# Settling of a current-programmed pixel: the assumption of an equipotential data line

## Premises and conventions

A pixel of a television backplane is programmed by forcing a constant current $I_p$ along its data line into a diode-connected In-Ga-Zn-O thin-film transistor (TFT). The elementary settling law treats the whole line as a single node. The questions below locate this assumption in the derivation, remove it to first order in the line resistance, and evaluate the correction for a model of a long line.

All solutions rest on four premises.

1. The gate of the TFT is joined to its drain, and its source is held at a fixed potential. At an overdrive $v=V_{GS}-V_T\ge 0$ it carries the current $I_T=\tfrac12 kv^2$, with $k=\mu C_{ox}W/L$. Here $\mu$ is the mobility, $C_{ox}$ the gate capacitance per area and $W/L$ the ratio of channel width to length. Both $k$ and the threshold voltage $V_T$ are constant.
2. The data line is uniform, with total resistance $R$ and total capacitance $C_L$ to fixed potentials. It has no inductance and no leakage. The position $s$ is measured in units of the line length, from the driver at $s=0$ to the open end at $s=1$.
3. The selected pixel is connected at $s=a$ through a switch of zero resistance. Its storage capacitor and gate together form a constant capacitance $C_s$. The unselected pixels are counted in $C_L$. The end positions $a=0$ and $a=1$ are understood as limits.
4. An ideal current source is switched on at $t=0$. At that moment the line and the pixel are at the threshold level of the TFT.

The line potential $V(s,t)$ is measured from the threshold level, so that $V(s,0)=0$ and $v(t)=V(a,t)$. The line current $J(s,t)$ is positive towards increasing $s$. We write

$$C=C_L+C_s,\qquad \varphi=\frac{C_L}{C}.$$

The settling time $t_\delta$ is the time at which the relative current error $1-I_T/I_p$ has fallen to a prescribed value $\delta$, with $0<\delta<1$.

## Question 1. Derive the settling law and mark the step at which the line is taken to be an equipotential.

**Solution.** Ohm's law and conservation of charge on the line give, for $s\ne a$,

$$\frac{\partial V}{\partial s}=-RJ,\qquad \frac{\partial J}{\partial s}=-C_L\frac{\partial V}{\partial t}. \tag{1}$$

The driver and the open end fix the current at the two boundaries, and the current drops at the pixel by the amount that the pixel takes:

$$J(0,t)=I_p,\qquad J(1,t)=0,\qquad J(a^-,t)-J(a^+,t)=C_s\frac{dv}{dt}+\frac k2v^2. \tag{2}$$

Integrate the second of equations (1) over both parts of the line and use (2). With the mean line potential $\bar V=\int_0^1V\,ds$, the result is

$$C_L\frac{d\bar V}{dt}+C_s\frac{dv}{dt}=I_p-\frac k2v^2. \tag{3}$$

This balance holds for any $R$, but it contains two unknowns. The charge on the line is set by the mean potential $\bar V$, whereas the TFT responds to the local potential $v$.

**The assumption enters here:** equation (3) is closed by putting $\bar V=v$. By (1) this is true for $R=0$. Then

$$C\frac{dv}{dt}=I_p-\frac k2v^2. \tag{4}$$

Define the final overdrive and the time scale by

$$v_\infty=\sqrt{\frac{2I_p}{k}},\qquad \tau=\frac{Cv_\infty}{I_p}=C\sqrt{\frac{2}{kI_p}}.$$

With $u=v/v_\infty$, $\theta=t/\tau$ and a prime for $d/d\theta$, equation (4) reads $u'=1-u^2$. Separation of variables with $u(0)=0$ gives $\theta=\operatorname{artanh}u$, that is,

$$v(t)=\sqrt{\frac{2I_p}{k}}\,\tanh\!\left(\frac tC\sqrt{\frac{kI_p}{2}}\right). \tag{5}$$

The current error is $1-u^2=\operatorname{sech}^2\theta$. Setting it equal to $\delta$ gives the settling time of the equipotential line, which we call $t_0$:

$$t_0=C\sqrt{\frac{2}{kI_p}}\,\operatorname{arcosh}\frac1{\sqrt\delta}. \tag{6}$$

At fixed $\delta$ it scales as $C/\sqrt{kI_p}$.

## Question 2. Find the parameter that controls the assumption. Does the line resistance change the programmed current?

**Solution.** Put $U=V/v_\infty$ and $j=J/I_p$. Equations (1) become

$$\frac{\partial U}{\partial s}=-\varepsilon j,\qquad \frac{\partial j}{\partial s}=-\varphi\frac{\partial U}{\partial\theta}, \tag{7}$$

with $j=1$ at $s=0$, $j=0$ at $s=1$, and a drop of $(1-\varphi)u'+u^2$ at the pixel. The resistance appears in the single combination

$$\varepsilon=\frac{RI_p}{v_\infty}=\frac{RC}{\tau}=R\sqrt{\frac{kI_p}{2}}. \tag{8}$$

Thus $\varepsilon$ is both the ohmic drop along the whole line divided by the final overdrive and the time $RC$ divided by $\tau$. The law (5) is the order $\varepsilon^0$ of the full problem.

In the steady state all time derivatives vanish. Then $J=I_p$ between the driver and the pixel, and $J=0$ beyond the pixel. The last condition in (2) gives $\tfrac12kv^2=I_p$ for any $R$. **The resistance leaves the final overdrive and the programmed current unchanged.**

It does change the stored charge. For $s<a$ the steady potential is $v_\infty+RI_p(a-s)$, so the line holds an extra charge $C_LRI_pa^2/2$. The source needs a time $RC_La^2/2$ to deliver this charge, and this time will reappear as one term of the correction.

## Question 3. Find the potential along the line to first order in $\varepsilon$.

**Solution.** In the first of equations (7) the current is multiplied by $\varepsilon$, so its zeroth order suffices. At that order the line rises uniformly, $\partial U/\partial\theta=u'$. Integrating the second of equations (7) from each end towards the pixel gives

$$j=\begin{cases}1-\varphi s\,u', & s<a,\\ \varphi(1-s)\,u', & s>a.\end{cases}$$

The drop at the pixel is $1-\varphi u'$. Equating it to $(1-\varphi)u'+u^2$ returns $u'=1-u^2$, as required at this order.

Now integrate the first of equations (7) outwards from the pixel, where $U=u$:

$$U-u=\varepsilon\begin{cases}(a-s)-\tfrac12\varphi u'\,(a^2-s^2), & s<a,\\ -\tfrac12\varphi u'\left[(1-a)^2-(1-s)^2\right], & s>a.\end{cases} \tag{9}$$

The integral of the upper expression from $0$ to $a$ is $a^2/2-\varphi u'a^3/3$. The integral of the lower one from $a$ to $1$ is $-\varphi u'(1-a)^3/3$. Their sum gives the mean potential:

$$\bar U-u=\varepsilon\left(\frac{a^2}{2}-\frac{\varphi b}{3}\,u'\right)+O(\varepsilon^2),\qquad b=a^3+(1-a)^3. \tag{10}$$

The geometric factor $b=1-3a+3a^2$ equals $1$ at either end of the line and has its minimum, $1/4$, in the middle.

Equation (10) replaces the assumption $\bar V=v$. Its first term is the mean ohmic rise of the steady state. Its second term is present while the line is charging: part of the current is diverted into the line capacitance before it reaches the pixel, and the part of the line beyond the pixel lags behind.

## Question 4. Derive the corrected waveform and settling time.

**Solution.** In units of $Cv_\infty$ the stored charge is $\varphi\bar U+(1-\varphi)u$, and it is zero at $\theta=0$. Integrate (3) over time and insert (10). In the term that already carries a factor $\varepsilon$ we may put $u'=1-u^2$. With the abbreviations

$$A=\frac{\varphi a^2}{2},\qquad B=\frac{\varphi^2b}{3},$$

the charge balance to first order is

$$u+\varepsilon\left[A-B(1-u^2)\right]=\int_0^\theta(1-u^2)\,d\tilde\theta. \tag{11}$$

The start of the process needs a separate argument, because the profile (9) is not the uniform initial state. Equations (1) combine into the diffusion equation $RC_L\,\partial_tV=\partial_s^2V$, so the profile forms in a time of order $RC_L$, that is, in an interval of $\theta$ of order $\varepsilon$. During this interval $u$ is of order $\varepsilon$, and the TFT removes a charge $\int u^2d\theta$ of order $\varepsilon^3$. The initial transient therefore leaves the right side of (11) unchanged at first order, and (11) describes the slow solution that holds for $t\gg RC_L$.

Differentiating (11) gives a differential equation, and putting $\theta=0$ in (11) gives its starting value:

$$(1+2\varepsilon Bu)\,u'=1-u^2,\qquad u(0)=\varepsilon(B-A). \tag{12}$$

This $u(0)$ is the intercept of the slow solution extrapolated back to $t=0$; the pixel itself starts from zero. The resistance thus has two effects. It shifts the start of the waveform, and it replaces $C$ by the voltage-dependent capacitance $C(1+2\varepsilon Bu)$.

Separate the variables in (12) and use

$$\int\frac{1+2\varepsilon Bu}{1-u^2}\,du=\operatorname{artanh}u-\varepsilon B\ln(1-u^2).$$

At the lower limit this expression equals $\varepsilon(B-A)$ to first order. Hence

$$\theta=\operatorname{artanh}u+\varepsilon\left[A-B-B\ln(1-u^2)\right]. \tag{13}$$

Inverting (13) at fixed $\theta$ gives the corrected waveform,

$$u=\tanh\theta-\varepsilon\,\operatorname{sech}^2\theta\,\left[A-B+2B\ln\cosh\theta\right]+O(\varepsilon^2). \tag{14}$$

For the settling time put $1-u^2=\delta$ in (13) and multiply by $\tau$. Since $\varepsilon\tau=RC$ and $\varphi C=C_L$, **the result is**

$$\boxed{\,t_\delta=t_0+\Delta t,\qquad \Delta t=RC_L\left[\frac{a^2}{2}+\frac{\varphi b}{3}\left(\ln\frac1\delta-1\right)\right]} \tag{15}$$

with a remainder of order $\varepsilon^2\tau$ at fixed $\delta$. The first term of $\Delta t$ is the time found in Question 2.

The correction contains neither $k$ nor $I_p$. A larger current or a wider transistor, at fixed capacitances, shortens $t_0$ and leaves $\Delta t$ as it is. The pure scaling with $C/\sqrt{kI_p}$ is therefore replaced by that scaling plus a constant.

If programming is stopped at the uncorrected time $t_0$, equation (14) gives the remaining current error to first order as

$$1-u^2=\delta\left(1+2\sqrt{1-\delta}\;\frac{\Delta t}{\tau}\right). \tag{16}$$

## Question 5. Check both effects without expanding in the resistance.

**Solution, early times.** Take $C_s=0$, so that $\varphi=1$, and consider times at which the TFT current can be dropped, as shown in Question 4. The problem is then linear, with the solution

$$V=RI_p\left[\frac{t}{RC_L}+\frac13-s+\frac{s^2}{2}-\frac{2}{\pi^2}\sum_{n=1}^\infty\frac{\cos n\pi s}{n^2}\,e^{-n^2\pi^2t/(RC_L)}\right]. \tag{17}$$

The polynomial part satisfies the diffusion equation and carries the current $I_p(1-s)$, which meets both boundary conditions. Each term of the sum satisfies the diffusion equation and carries no current at the ends. At $t=0$ the sum, with its prefactor, is the cosine series of $1/3-s+s^2/2$, so that $V(s,0)=0$.

The sum decays with time constants of at most $RC_L/\pi^2$. What remains at $s=a$ is a linear ramp with the intercept

$$\frac{v}{v_\infty}=\varepsilon\left(\frac13-a+\frac{a^2}{2}\right)=\varepsilon\left(\frac b3-\frac{a^2}{2}\right).$$

This is $\varepsilon(B-A)$ at $\varphi=1$, in agreement with (12). At the far end it corresponds to a delay of $RC_L/6$.

**Solution, late times.** Near the steady state the TFT acts as a conductance $g=kv_\infty=\sqrt{2kI_p}$, and $gR=2\varepsilon$. Seek a deviation from the steady state of the form $w(s)e^{-t/T}$, and put $z^2=RC_L/T$. The diffusion equation requires $d^2w/ds^2=-z^2w$. The source current is fixed, so the deviation carries no current at either end. With $w(a)=1$,

$$w=\frac{\cos zs}{\cos za}\quad(s<a),\qquad w=\frac{\cos z(1-s)}{\cos z(1-a)}\quad(s>a).$$

Inserting these in the condition (2) at the pixel gives

$$z\left[\tan az+\tan(1-a)z\right]+\frac{C_s}{C_L}z^2=2\varepsilon. \tag{18}$$

The smallest positive root determines the final time constant $T$. For small $z$ the left side is $z^2/\varphi+bz^4/3+\dots$, so $z^2=2\varepsilon\varphi(1-2\varepsilon B+\dots)$ and, to first order,

$$T=\frac\tau2+RCB. \tag{19}$$

For small $\delta$, equation (6) tends to $t_0=(\tau/2)\ln(4/\delta)$. The coefficient of $\ln(1/\delta)$ in (15) is then $\tau/2+RCB$, in agreement with (19).

Equation (18) also gives a bound that holds for every $\varepsilon$. For $a=1$ its left side rises from zero to infinity as $z$ goes from $0$ to $\pi/2$. The smallest root lies in this interval, and therefore

$$T>\frac{4RC_L}{\pi^2}\qquad(a=1), \tag{20}$$

whatever the values of $k$ and $I_p$.

## Question 6. Which pixel settles last? Bound the relative correction.

**Solution.** Write $\Lambda=\ln(1/\delta)$ and take $\delta<1/e$, so that $m=\varphi(\Lambda-1)$ is positive. Equation (15) becomes

$$\frac{\Delta t}{RC_L}=\frac{a^2}{2}+m\left(\frac13-a+a^2\right).$$

This parabola opens upwards, so its maximum lies at an end of the line. The end values are $m/3$ at $a=0$ and $1/2+m/3$ at $a=1$. **The pixel at the far end settles last**, by $RC_L/2$ after the pixel next to the driver. The latter is delayed too, because the line beyond it keeps drawing charge through the resistance.

Setting the derivative $a+m(2a-1)$ to zero locates the smallest delay:

$$a_*=\frac{m}{1+2m},\qquad \Delta t_{\min}=RC_L\,\frac{m(2+m)}{6(1+2m)}. \tag{21}$$

For the bound, note that $A\le1/2$ and $B\le1/3$. With $\Lambda>1$ this gives

$$\frac{\Delta t}{\tau}=\varepsilon\left[A+B(\Lambda-1)\right]\le\frac{2\varepsilon}{3}\left(\frac\Lambda2+\frac14\right).$$

Equation (6) can be written $t_0/\tau=\Lambda/2+\ln(1+\sqrt{1-\delta})$. For $\delta<1/e$ the logarithm exceeds 0.585, which is more than $1/4$. Hence, for every pixel position,

$$0<\frac{\Delta t}{t_0}<\frac{2\varepsilon}{3}. \tag{22}$$

## Question 7. Evaluate the correction for a long television data line.

**Data.** The following parameters of the line and of the In-Ga-Zn-O pixel are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Line length | 0.8 m |
| Line resistance per length | 5 kΩ/m |
| Line capacitance per length | 250 pF/m |
| Pixel capacitance $C_s$ | 0.5 pF |
| Mobility $\mu$ | 10 cm²/(V s) |
| Gate oxide thickness | 200 nm |
| Relative permittivity of the gate oxide | 4 |
| Ratio $W/L$ | 5 |

The required accuracy is $\delta=0.01$. The panel has 2160 rows and is refreshed at 120 Hz. The frame period is shared equally among the rows, which gives a row time of 3.86 µs.

Cases I to III use this transistor at three programming currents. In case IV both the $k$ and the $I_p$ of case II are multiplied by $N=100$, with the capacitances held fixed. Such a scaling preserves $v_\infty$, divides $\tau$ by $N$ and multiplies $\varepsilon$ by $N$.

**Solution.** The line has $R=4$ kΩ and $C_L=200$ pF, so $RC_L=0.800$ µs and $\varphi=0.9975$. The oxide gives $C_{ox}=17.7$ nF/cm², and hence $k=0.885$ µA/V². The accuracy fixes $\operatorname{arcosh}(1/\sqrt\delta)=2.99$ and $m=3.60$.

By (15) the correction for the far-end pixel is

$$\Delta t=1.36\ \mu\text{s}$$

in all four cases. Next to the driver it is 0.959 µs. By (21) it is smallest at $a_*=0.439$, where it is 0.328 µs. Equations (6), (8) and (15) give, for $a=1$:

| Case | $I_p$ (µA) | $v_\infty$ (V) | $\varepsilon$ | $t_0$ (µs) | $\Delta t/t_0$ (%) |
|---|---|---|---|---|---|
| I | 0.1 | 0.475 | 8.42 × 10⁻⁴ | 2850 | 0.0476 |
| II | 1 | 1.50 | 0.00266 | 902 | 0.151 |
| III | 10 | 4.75 | 0.00842 | 285 | 0.476 |
| IV | 100 | 1.50 | 0.266 | 9.02 | 15.1 |

**In cases I to III the line resistance lengthens the settling time by less than one percent.** In case II, stopping at $t_0$ leaves, by (16), a current error of 1.009 % in place of 1 %. Even in case III, $t_0$ is 73.9 row times. A line of zero resistance would therefore also miss the row time in these cases: the delay comes from charging $C$ with a small current.

The first-order term can be compared with the unexpanded equation (18) through the final time constant. Equation (19) predicts $T-\tau/2=0.2660$ µs in every case. The numerical root of (18) gives 0.2661 µs in case II and 0.2744 µs in case IV. The higher orders thus add 0.036 % and 3.2 %, respectively, to the first-order shift of $T$. By (20), no choice of transistor or current brings $T$ at the far end below 0.324 µs.

The time constant from (18) levels off at this bound as the pixel is made faster, while the equipotential value $\tau/2$ keeps falling as $1/N$. The figure shows both for $a=1$, with the $k$ and $I_p$ of case II multiplied by $N$ and with $R$ and the capacitances held fixed, so that $\varepsilon$ reaches $1$ at $N=376$. The first-order result (19) follows the root of (18) closely for small $\varepsilon$, but at large $N$ it tends to $RCB=0.266$ µs, which lies below the bound.

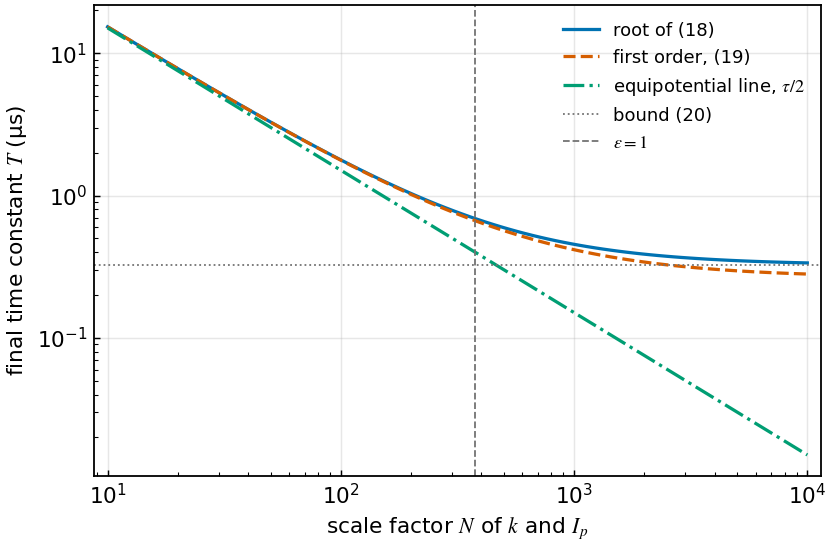

Under the scaling of case II by $N$, the correction reaches a tenth of $t_0$ at $N=66$. The uncorrected law (6) would predict settling in one row time at $N=234$. At that point $\varepsilon=0.62$, and the first-order term amounts to 35 % of the row time. For this model line, the equipotential assumption is therefore accurate to better than one percent in cases I to III, but it does not hold to that accuracy for a pixel made fast enough to settle within one row.

## Question 8. State the range of validity.

**Solution.** Equations (13) to (16) rest on premises 1 to 4 and on an expansion to first order in $\varepsilon=R\sqrt{kI_p/2}\ll1$, at fixed $\theta$ or fixed $\delta$. They describe the slow solution and so require $t\gg RC_L$. The ordering of the pixels and the bound (22) require in addition $\delta<1/e$. Equations (18) and (20) hold for any $\varepsilon$, in the final stage of settling where $|v-v_\infty|\ll v_\infty$.